# Threshold and sheet density of a recessed, delta-doped AlGaO/Ga₂O₃ FET: which way do they move?

## The question

An (AlₓGa₁₋ₓ)₂O₃ barrier on an undoped Ga₂O₃ channel contains one sheet of donors. Under the gate the barrier is thinned to $d$ = 12 nm to obtain enhancement mode, which here means a threshold voltage $V_T>0$. The gate is held at $V_G$ = 1.0 V.

Find the sign and size of the change in $V_T$ and in the electron sheet density $n_s$ for each of these changes, made one at a time:

1. The recess is etched 1 nm deeper.
2. The layer between the donors and the channel is grown 1 nm thinner.
3. The donor dose rises by 10 %.
4. The conduction-band offset rises by 0.1 eV.
5. The barrier permittivity rises by 10 %.
6. The confinement and Fermi energies of the channel, at first set to zero, are restored.

## Model and conventions

The coordinate $z$ runs from the gate metal at $z=0$ to the barrier–channel interface at $z=d$. The donor sheet has areal density $N_d$ and lies at depth $d_d$, measured from the gate. It divides the barrier into a **top layer** of thickness $d_d$ and a **spacer** of thickness $s=d-d_d$. The barrier permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and $q$ is the positive elementary charge.

The results rest on four premises:

- The structure is one-dimensional, source and drain are grounded, and no gate current flows. The channel Fermi level is the zero of energy, so the gate Fermi level is at $-qV_G$.
- The conduction-band edge $E_c$ lies $q\phi_B$ above the gate Fermi level at $z=0$. It steps down by $\Delta E_c$ on entering the channel.
- The donors are fully ionised and the barrier holds no free electrons. There is no polarisation, interface or buffer charge, and the field vanishes below the channel electrons.
- The Fermi level lies a height $\xi$ above the channel band edge at the interface. This height is the sum of the confinement and Fermi energies, and it is set to zero until change 6.

## The charge-control law

Let $F$ be the electric field along $+z$, so that $dE_c/dz=qF$. Gauss's law, applied upward from the field-free buffer, gives

$$F_{\text{spacer}}=\frac{qn_s}{\varepsilon},\qquad F_{\text{top}}=\frac{q(n_s-N_d)}{\varepsilon}.\tag{1}$$

The band edge starts at $q\phi_B-qV_G$ at the gate and reaches $\Delta E_c-\xi$ on the barrier side of the interface. The difference must equal $q(F_{\text{top}}d_d+F_{\text{spacer}}s)$, so

$$V_G=\phi_B-\frac{\Delta E_c}{q}-\frac{qN_dd_d}{\varepsilon}+\frac{qn_sd}{\varepsilon}+\frac{\xi}{q}.\tag{2}$$

The threshold is the gate voltage at which $n_s$ reaches zero. With $\xi=0$ and the abbreviation $V_0=\phi_B-\Delta E_c/q$,

$$\boxed{V_T=V_0-\frac{qN_dd_d}{\varepsilon},\qquad n_s=\frac{\varepsilon\,(V_G-V_T)}{qd}}\tag{3}$$

for $V_G\ge V_T$; below threshold the channel is empty. Two different lengths appear. The threshold contains the distance from the gate to the **donors**, while the capacitance per area, $\varepsilon/d$, contains the distance from the gate to the **channel**.

Eliminating $V_T$ gives a form suited to comparisons at fixed gate voltage:

$$n_sd=\frac{\varepsilon}{q}(V_G-V_0)+N_dd_d.\tag{4}$$

## The reference device

The following parameters are assumed. All numerical results belong to the model they define.

| Assumed parameter | Value |
|---|---|
| Relative permittivity $\varepsilon_r$ | 10 |
| Schottky barrier $\phi_B$ | 1.5 V |
| Band offset $\Delta E_c$ | 0.4 eV |
| Donor dose $N_d$ | 4 × 10¹² cm⁻² |
| Spacer $s$ | 4 nm |
| Barrier thickness before the recess | 30 nm |

These values give $V_0$ = 1.10 V and $qN_d/\varepsilon$ = 72.4 mV/nm. The same gate on the unrecessed barrier would have a threshold of −0.782 V, which is depletion mode.

The recess leaves a top layer of $d_d$ = 8.0 nm and raises the threshold to $V_T$ = 0.521 V. The slope $dn_s/dV_G=\varepsilon/(qd)$ is 4.61 × 10¹² cm⁻² V⁻¹. At the working gate voltage, $n_s$ = 2.21 × 10¹² cm⁻², which is less than $N_d$.

For $0<n_s<N_d$, equation (1) makes the band edge fall through the top layer and rise through the spacer. Its minimum within the barrier is therefore at the donor plane:

$$E_{\min}=\Delta E_c-\xi-\frac{q^2n_ss}{\varepsilon}.\tag{5}$$

In the reference device $E_{\min}$ = 0.240 eV, so the barrier has no conduction-band states below the channel Fermi level.

Below, $\delta$ denotes the new value minus the reference value. In changes 1 to 5, symbols on the right-hand sides stand for reference values.

## Change 1: a deeper recess

**Reasoning.** The etch removes a slice of thickness $t<d_d$ from the top layer and leaves the spacer intact. At threshold the top layer carries the whole donor field, which pulls the channel band edge down. A thinner top layer pulls less, so $V_T$ rises.

For the density, a smaller overdrive $V_G-V_T$ competes with a larger capacitance. The field in the removed slice decides between them. Because $n_s<N_d$, the band edge fell across that slice towards the channel. Removing the slice removes that fall, so the channel loses electrons.

**Calculation.** Replace $d$ by $d-t$ and $d_d$ by $d_d-t$. The right-hand side of (4) drops by $N_dt$, and

$$\delta V_T=\frac{qN_dt}{\varepsilon},\qquad \delta n_s=-\frac{(N_d-n_s)\,t}{d-t}.$$

The threshold rises by 72.4 mV and the density falls by 1.63 × 10¹¹ cm⁻².

The sign of $\delta n_s$ reverses at $n_s=N_d$, where the top layer is field-free. By (4) this happens at

$$V_\times=V_0+\frac{qN_ds}{\varepsilon},$$

which is 1.39 V. Since $V_\times$ does not contain $d_d$, the lines $n_s(V_G)$ for all recess depths that preserve the donor sheet cross at this voltage.

The sheet density $n_s$ from (3) is plotted against $V_G$ for the unrecessed barrier and three recess depths, with the spacer held at 4 nm and the dose at 4 × 10¹² cm⁻². A deeper recess moves the threshold to the right and steepens the line, which pivots about the point $V_G=V_\times$, $n_s=N_d$. The working gate voltage of 1.0 V lies to the left of this point, where the thinner barrier holds fewer electrons in the channel.

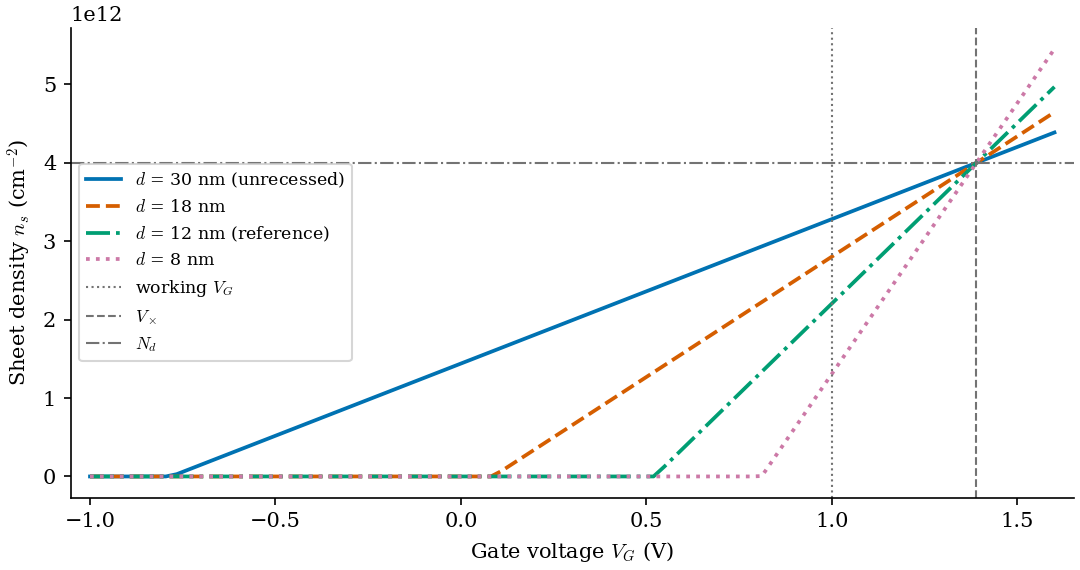

A shallower recess lowers the threshold, which reaches zero at a thickness $s+\varepsilon V_0/(qN_d)$ = 19.2 nm. The etch can thus fall short by up to 7.20 nm before enhancement mode is lost.

## Change 2: a thinner spacer

**Reasoning.** Now the slice $t<s$ comes out of the spacer, and the top layer keeps its thickness. At threshold the spacer is field-free, so its thickness cannot affect $V_T$. The overdrive stays the same while the capacitance grows, and $n_s$ rises.

**Calculation.** With $d_d$ fixed, the right-hand side of (4) is unchanged, so the product $n_sd$ is conserved:

$$\delta V_T=0,\qquad \delta n_s=\frac{n_st}{d-t}.$$

The density rises by 2.01 × 10¹¹ cm⁻².

Changes 1 and 2 both produce a barrier of 11 nm and the same capacitance, yet they move $n_s$ in opposite directions. A thickness tolerance therefore has to say which layer it refers to.

## Change 3: a higher donor dose

**Reasoning.** Extra positive charge in the barrier attracts electrons, so $V_T$ falls and $n_s$ rises. Above threshold the gate and the channel are two plates held at fixed potentials. They share the induced negative charge, and the nearer plate takes the larger part. The donors are nearer to the channel, so we expect more than half an electron in the channel per added donor, but less than one.

**Calculation.** Replace $N_d$ by $(1+f)N_d$, where $f$ is the fractional increase. Equations (3) and (4) give

$$\delta V_T=-f\,\frac{qN_dd_d}{\varepsilon},\qquad \delta n_s=fN_d\,\frac{d_d}{d}.$$

The threshold falls by 57.9 mV and the density rises by 2.67 × 10¹¹ cm⁻². The channel receives the share $d_d/d$ = 66.7 % of the induced charge, and the gate receives the rest.

On the unrecessed barrier the same dose error would lower the threshold by 188 mV. The recess thus reduces the sensitivity to dose in proportion to $d_d$. The recessed device remains in enhancement mode for doses below $\varepsilon V_0/(qd_d)$ = 7.60 × 10¹² cm⁻².

## Change 4: a larger band offset

**Reasoning.** At fixed $\phi_B$ and $V_G$, a larger offset lowers the band edge of the empty channel towards the channel Fermi level. A more positive gate voltage does the same, because it pulls the gate Fermi level and the bands down together. The threshold therefore falls by the added offset divided by $q$, and the density rises.

**Calculation.** An increase $w$ in $\Delta E_c$ lowers $V_0$ by $w/q$:

$$\delta V_T=-\frac{w}{q},\qquad \delta n_s=\frac{\varepsilon w}{q^2d}.$$

The threshold falls by 100 mV and the density rises by 4.61 × 10¹¹ cm⁻². Raising $q\phi_B$ by $w$ at fixed offset gives the same magnitudes with opposite signs.

Suppose instead that a change of barrier composition lifts its band edge by $w$ relative to both the metal and the channel, at fixed permittivity. Then $q\phi_B$ and $\Delta E_c$ rise together, and $V_0$, $V_T$ and $n_s$ stay where they were. By (5), $E_{\min}$ still gains $w$. A prediction for a composition change therefore needs the shifts of both band parameters.

## Change 5: a higher barrier permittivity

**Reasoning.** A higher permittivity weakens the donor field, so the threshold rises towards $V_0$. The capacitance rises too, and the two effects again compete. In (4) the donor term does not contain $\varepsilon$, so the remaining term decides, and $\delta n_s$ has the sign of $V_G-V_0$. The working gate voltage is below $V_0$, so the density falls.

**Calculation.** Replace $\varepsilon$ by $(1+f)\varepsilon$:

$$\delta V_T=\frac{f}{1+f}\,\frac{qN_dd_d}{\varepsilon},\qquad \delta n_s=\frac{f\varepsilon\,(V_G-V_0)}{qd}.$$

The threshold rises by 52.6 mV and the density falls by 4.61 × 10¹⁰ cm⁻². At $V_G=V_0$ the two effects cancel, and above it the density rises.

## Change 6: restoring the channel energies

**Reasoning.** Confined electrons occupy a subband above the band edge and fill it up to the Fermi level, so $\xi>0$. By (2), part of the overdrive is spent on $\xi/q$, and the density falls. If $\xi$ vanishes as the channel empties, the threshold does not move.

**Calculation.** Model the channel as a triangular well with a hard wall at the interface and a uniform field $qn_s/\varepsilon_c$. Take zero temperature and one parabolic, spin-degenerate valley. Assume an effective mass $m^*$ of 0.3 electron masses and a channel permittivity $\varepsilon_c$ of 10 times $\varepsilon_0$.

The eigenfunctions of this well are Airy functions, and each subband has the density of states $m^*/(\pi\hbar^2)$. With one subband occupied, $\xi=E_0+E_K$, where

$$E_0=a_1\left(\frac{\hbar^2q^4n_s^2}{2m^*\varepsilon_c^2}\right)^{1/3},\qquad E_K=\frac{\pi\hbar^2n_s}{m^*}.$$

Here $a_1$ = 2.338 is the magnitude of the first zero of the Airy function Ai. Both energies vanish with $n_s$, so $V_T$ and the threshold shifts of changes 1 to 5 stand. Equation (2) becomes

$$V_G-V_T=\frac{qn_sd}{\varepsilon}+\frac{E_0+E_K}{q}.\tag{6}$$

The right-hand side increases steadily from zero with $n_s$, so there is one root. It is $n_s$ = 1.63 × 10¹² cm⁻², with $E_0$ = 112 meV and $E_K$ = 13.0 meV. The second Airy zero places the next subband 84.0 meV above the first. This exceeds $E_K$, so that subband is empty, as supposed.

Differentiating (6), with $E_0\propto n_s^{2/3}$ and $E_K\propto n_s$, gives

$$\frac{dn_s}{dV_G}=r\,\frac{\varepsilon}{qd},\qquad r=\left[1+\frac{\varepsilon\left(\tfrac23E_0+E_K\right)}{q^2dn_s}\right]^{-1}.$$

At the root, $r$ = 0.801. Changes 3 and 4 enter (6) through $V_T$, so their density responses keep their signs and, to first order, are multiplied by $r$.

## The answers side by side

All entries are relative to the reference device at $V_G$ = 1.0 V.

| Change | $\delta V_T$ (mV) | Change in $n_s$ (%) | Change in $dn_s/dV_G$ (%) |
|---|---|---|---|
| 1. Deeper recess | +72.4 | -7.4 | +9.1 |
| 2. Thinner spacer | 0 | +9.1 | +9.1 |
| 3. Higher dose | −57.9 | +12.1 | 0 |
| 4. Larger offset | −100 | +20.9 | 0 |
| 5. Higher permittivity | +52.6 | -2.1 | +10.0 |
| 6. Channel energies restored | 0 | -26.1 | -19.9 |

In every row $n_s$ stays between zero and the donor dose and $E_{\min}$ stays positive, so the barrier band edge remains above the channel Fermi level.

Changes 3 and 4 gain density by giving up threshold, at the fixed rate $\varepsilon/(qd)$. Changes 1 and 5 gain threshold and, at this gate voltage, lose density despite their larger capacitance. Change 2 gains density at unchanged threshold, because it shortens the distance from gate to channel and leaves the distance from gate to donors as it was.